# Solution key: transition probabilities of non-interacting identical particles

**Question.** $N$ non-interacting particles pass a linear splitter with $m$ modes. Derive the probability that the occupations $r=(r_1,\dots,r_m)$ become $s=(s_1,\dots,s_m)$ for bosons, fermions and distinguishable particles. Find the enhancement of full bunching for bosons. Apply the results to three electrons in a three-port edge-channel splitter.

## Premises and conventions

1. One particle entering in mode $j$ leaves in the superposition $\sum_k U_{kj}|k\rangle$, where $U$ is a unitary $m\times m$ matrix. The first index is the output and the second the input. Inputs and outputs carry the same labels $1,\dots,m$.
2. The particles do not interact, and their number $N=\sum_j r_j=\sum_k s_k$ is conserved.
3. The operators obey $a_k a_l^\dagger=\delta_{kl}+\eta\,a_l^\dagger a_k$ and $a_k^\dagger a_l^\dagger=\eta\,a_l^\dagger a_k^\dagger$, with $\eta=+1$ for bosons and $\eta=-1$ for fermions. For fermions each $r_j$ and $s_k$ is 0 or 1.

For an $N\times N$ matrix $M$, with $\sigma$ running over all permutations of $1,\dots,N$,

$$\operatorname{perm}M=\sum_\sigma\prod_{b=1}^N M_{\sigma(b)\,b},\qquad \det M=\sum_\sigma \operatorname{sgn}(\sigma)\prod_{b=1}^N M_{\sigma(b)\,b}.$$

## Part (a): evolution of the creation operators

By the spectral theorem the unitary $U$ can be written $U=e^{-iK}$ with $K$ Hermitian. Define

$$\hat K=\sum_{kl}K_{kl}\,a_k^\dagger a_l,\qquad \mathcal U=e^{-i\hat K}.$$

This is the evolution of non-interacting particles, because $\hat K$ is a sum of one-particle terms. For both statistics the rules of premise 3 give

$$[a_k^\dagger a_l,a_j^\dagger]=a_k^\dagger\left(\delta_{lj}+\eta\,a_j^\dagger a_l\right)-a_j^\dagger a_k^\dagger a_l=\delta_{lj}\,a_k^\dagger ,$$

since $\eta\,a_k^\dagger a_j^\dagger=a_j^\dagger a_k^\dagger$. Hence $[\hat K,a_j^\dagger]=\sum_k K_{kj}a_k^\dagger$.

Let $A_j(\theta)=e^{-i\theta\hat K}a_j^\dagger e^{i\theta\hat K}$. Differentiation gives

$$\frac{dA_j}{d\theta}=-i\,e^{-i\theta\hat K}[\hat K,a_j^\dagger]e^{i\theta\hat K}=-i\sum_k A_k K_{kj},\qquad A_j(0)=a_j^\dagger .$$

The solution is $A_j(\theta)=\sum_k a_k^\dagger\,(e^{-i\theta K})_{kj}$. At $\theta=1$,

$$\mathcal U a_j^\dagger\,\mathcal U^\dagger=\sum_k U_{kj}\,a_k^\dagger .$$

Because $\hat K|0\rangle=0$, the vacuum obeys $\mathcal U|0\rangle=|0\rangle$.

## Part (b): overlaps of creation-operator strings

For two lists of modes $k_1,\dots,k_N$ and $l_1,\dots,l_N$ define

$$G_N=\langle0|a_{k_N}\cdots a_{k_1}\,a_{l_1}^\dagger\cdots a_{l_N}^\dagger|0\rangle .$$

Move $a_{k_1}$ to the right until it annihilates the vacuum. The contraction with $a_{l_b}^\dagger$ occurs after $b-1$ exchanges, so

$$a_{k_1}a_{l_1}^\dagger\cdots a_{l_N}^\dagger|0\rangle=\sum_{b=1}^N\eta^{\,b-1}\delta_{k_1l_b}\prod_{c\neq b}a_{l_c}^\dagger|0\rangle ,$$

with the remaining operators in their original order. This is the expansion along the first row of the permanent ($\eta=+1$) or determinant ($\eta=-1$) of the matrix $\delta_{k_al_b}$. Since $G_1=\delta_{k_1l_1}$, induction on $N$ yields

$$G_N=\sum_\sigma\eta_\sigma\prod_{b=1}^N\delta_{k_{\sigma(b)}l_b},\qquad \eta_\sigma=\begin{cases}1&\text{bosons}\\ \operatorname{sgn}(\sigma)&\text{fermions.}\end{cases}$$

Now write the occupations $r$ as an ordered list $j_1\le\dots\le j_N$ in which mode $j$ appears $r_j$ times. Setting both lists equal to this one, the permutations that contribute are those exchanging equal entries, and there are $\prod_j r_j!$ of them. For fermions this number is 1. The normalised input state is therefore

$$|r\rangle=\frac{1}{\sqrt{\prod_j r_j!}}\;a_{j_1}^\dagger\cdots a_{j_N}^\dagger|0\rangle .$$

The output state $|s\rangle$ is built in the same way from the list $k_1\le\dots\le k_N$.

## Part (c): bosons and fermions

Insert $\mathcal U^\dagger\mathcal U=1$ between the creation operators and use part (a):

$$\langle s|\mathcal U|r\rangle=\frac{1}{\sqrt{\prod_j r_j!\prod_k s_k!}}\sum_{l_1\dots l_N}\left(\prod_b U_{l_bj_b}\right)G_N .$$

The Kronecker symbols in $G_N$ set $l_b=k_{\sigma(b)}$. Define

$$M_{ab}=U_{k_aj_b},$$

so that row $k$ of $U$ is repeated $s_k$ times and column $j$ is repeated $r_j$ times. Then

$$\langle s|\mathcal U|r\rangle=\frac{\sum_\sigma\eta_\sigma\prod_b M_{\sigma(b)\,b}}{\sqrt{\prod_j r_j!\prod_k s_k!}} .$$

The Born rule gives

$$\boxed{P_{\rm B}=\frac{|\operatorname{perm}M|^2}{\prod_j r_j!\prod_k s_k!},\qquad P_{\rm F}=|\det M|^2.}$$

## Part (d): distinguishable particles

Let particle $b$ carry an internal label $b$. The labels are mutually orthogonal, the splitter leaves them unchanged, and the detectors count particles per port without reading them. The evolution is then $a_{j,b}^\dagger\to\sum_kU_{kj}a_{k,b}^\dagger$, and the final state is

$$\sum_{l_1\dots l_N}\left(\prod_bU_{l_bj_b}\right)a_{l_1,1}^\dagger\cdots a_{l_N,N}^\dagger|0\rangle .$$

By part (b), applied to the combined indices (port, label), the terms with different lists $l$ are orthonormal. Their probabilities $\prod_b|U_{l_bj_b}|^2$ add.

A list $l$ has occupations $s$ if and only if it is a rearrangement of $k_1,\dots,k_N$. The sum over all $\sigma$ of $l_b=k_{\sigma(b)}$ produces each such rearrangement $\prod_k s_k!$ times. Hence

$$\boxed{P_{\rm D}=\frac{\operatorname{perm}(|M|^2)}{\prod_k s_k!},}$$

where $|M|^2$ denotes the matrix with elements $|M_{ab}|^2$.

## Part (e): full bunching

Let all $N$ particles leave in one port $k$. Every row of $M$ is then the same, and each of the $N!$ terms of the permanent equals $\prod_bU_{kj_b}$. With $\prod_k s_k!=N!$,

$$P_{\rm B}=\frac{N!}{\prod_j r_j!}\prod_b|U_{kj_b}|^2,\qquad P_{\rm D}=\prod_b|U_{kj_b}|^2 .$$

If the product is non-zero, the ratio is $P_{\rm B}/P_{\rm D}=N!/\prod_j r_j!$. For singly occupied inputs it is $N!$. For identical fermions with $N\ge2$ the probability is zero, because a determinant with equal rows vanishes.

## Part (f): three electrons in a three-port splitter

**Model.** Three edge channels in a GaAs two-dimensional electron gas are joined by three point contacts. Contact A couples channels 1 and 2, then B couples 2 and 3, then C couples 1 and 2 again. Contact $X$ has the amplitude $\rho_X=\sqrt{1-T_X}$ for staying in a channel and $i\tau_X=i\sqrt{T_X}$ for changing it. Between A and C, channel 1 acquires the phase $\varphi$ relative to channel 2. The assumed parameters are $T_A=$ 0.4, $T_B=$ 0.6, $T_C=$ 0.5 and $\varphi=$ 1 rad. The matrix $U$ is assumed to be independent of spin and of energy, and interactions are omitted. Multiplying the contact and phase matrices in the order of passage gives

$$U=\begin{pmatrix}\rho_C\rho_Ae^{i\varphi}-\tau_C\rho_B\tau_A & i(\rho_C\tau_Ae^{i\varphi}+\tau_C\rho_B\rho_A) & -\tau_C\tau_B\\ i(\tau_C\rho_Ae^{i\varphi}+\rho_C\rho_B\tau_A) & \rho_C\rho_B\rho_A-\tau_C\tau_Ae^{i\varphi} & i\rho_C\tau_B\\ -\tau_B\tau_A & i\tau_B\rho_A & \rho_B\end{pmatrix}.$$

The one-electron probabilities $w_{kj}=|U_{kj}|^2$ are:

| Output | from input 1 | from input 2 | from input 3 |
|---|---|---|---|
| 1 | 0.213 | 0.487 | 0.300 |
| 2 | 0.547 | 0.153 | 0.300 |
| 3 | 0.240 | 0.360 | 0.400 |

One electron enters each input. We seek the probability of finding one electron in each output.

**Equal spins, equal wave packets.** Here $M=U$, and unitarity gives $P_{\rm F}=|\det U|^2=1$.

**Spins ↑, ↑, ↓ in inputs 1, 2, 3, equal wave packets.** The modes are now pairs (port, spin). Suppose the ↓ electron leaves in port $k$ and the ↑ electrons in the other two ports. The matrix $M$ is block-diagonal, so

$$|\det M|^2=|U_{k3}|^2\,|m_{k3}|^2,$$

where $m_{k3}$ is the minor of $U$ without row $k$ and column 3. From $U^{-1}=U^\dagger$ and the cofactor formula for the inverse, $|m_{k3}|=|U_{k3}|\,|\det U|=|U_{k3}|$. The three outcomes $k=1,2,3$ are orthogonal, hence

$$P_{\uparrow\uparrow\downarrow}=\sum_{k=1}^3|U_{k3}|^4=T_B^2\left[T_C^2+(1-T_C)^2\right]+(1-T_B)^2 .$$

This probability is independent of $T_A$ and $\varphi$.

**Mutually orthogonal wave packets.** The packets serve as the labels of part (d), so $P_{\rm D}=\operatorname{perm}(w)$.

For comparison, the last row of the next table uses the same $U$ for three identical bosons. The last column follows from part (e). For ↑↑↓ it is zero because the two ↑ electrons would give $M$ two equal rows.

| Particles | one in each output | all three in output 1 |
|---|---|---|
| electrons, equal spins and packets | 1 | 0 |
| electrons ↑↑↓, equal packets | 0.340 | 0 |
| electrons, orthogonal packets | 0.248 | 0.0311 |
| identical bosons, same $U$ | 0.221 | 0.187 |

**Result.** In this model the probability of one electron per output is 1 for equal spins, 0.340 for ↑↑↓ and 0.248 for orthogonal packets. The boson entry for full bunching is $3!=6$ times the entry for orthogonal packets, as part (e) requires.

Equal-spin electrons, ↑↑↓ electrons, electrons in orthogonal packets and identical bosons are compared by their probability of one particle per output as $\varphi$ varies, with $T_A=$ 0.4, $T_B=$ 0.6 and $T_C=$ 0.5 held fixed. The first two probabilities do not change with the phase, whereas the other two vary in opposite directions. The boson probability nearly vanishes at $\varphi=0$ and $\pi$, but exceeds that for orthogonal packets around $\varphi=\pi/2$.

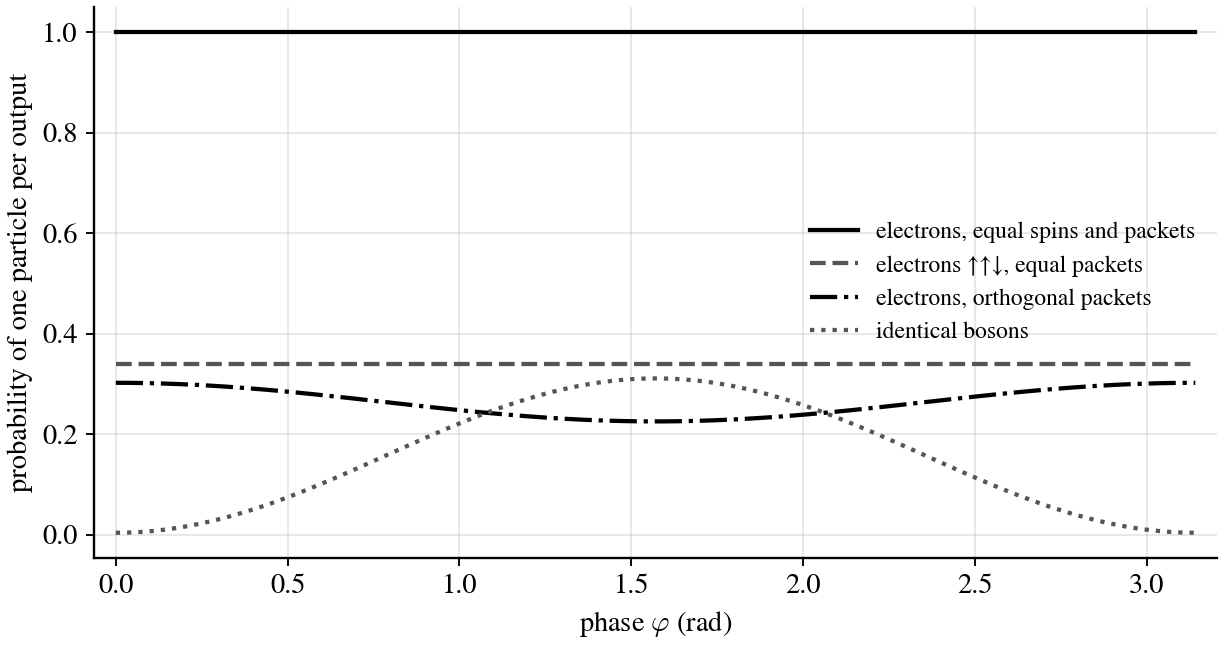

